When an electron of mass $m$ is bound to a proton of mass $M$, the leading energy, of order $\alpha^2$, contains the reduced mass $\mu=mM/(m+M)$. The next term, of order $\alpha^4$, can be borrowed from the Dirac formula for a fixed nucleus, but which mass belongs in it? The figure tests both choices against the two-body result to first order in $m/M$, for a point proton, averaged over its spin and without radiative corrections. Levels are labelled by $n$ and the electron's total angular momentum $j$.

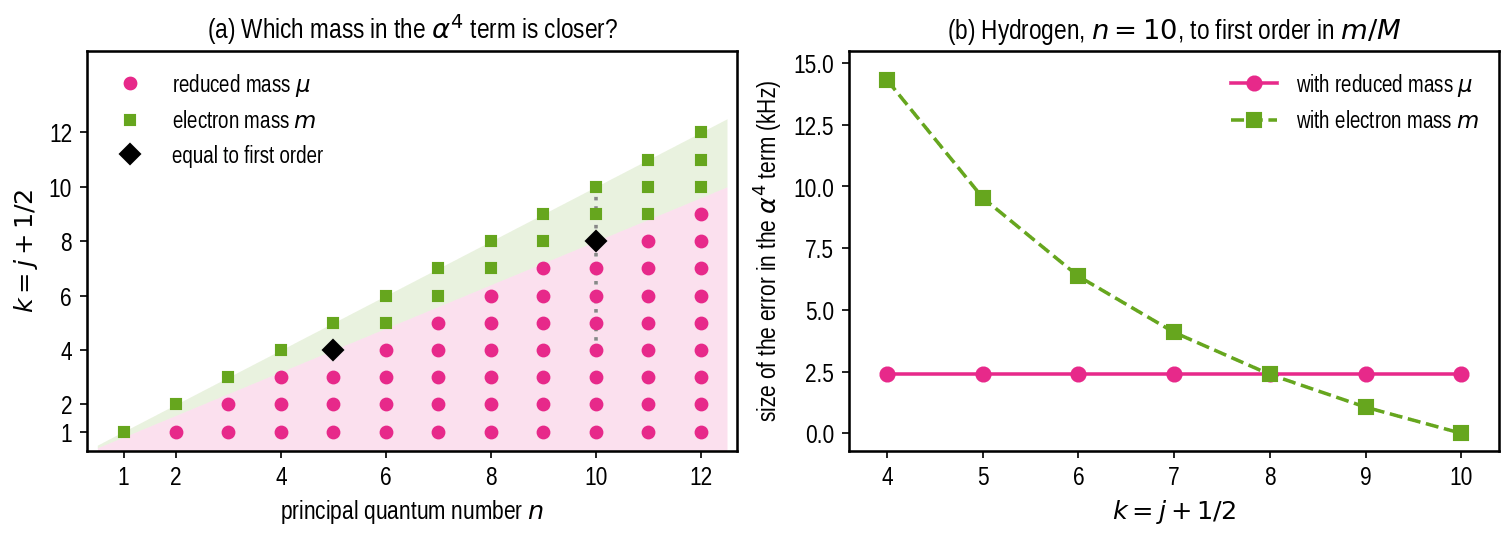

For a single level, find where the curves in (b) cross. The ratio $k/n$ there is the slope of the border in (a): below it $\mu$ is closer, above it $m$. The border meets whole-number pairs only at every fifth $n$, so the next tie lies at $n=15$.

For an interval between levels of the same $n$, the choice is different. The error made with $\mu$ has the same sign and size for every $k$, so it cancels in the difference. The error made with $m$ does not: between $k=9$ and $k=10$ in (b), about 1 kHz remains, although $m$ is the better choice for each of these levels separately.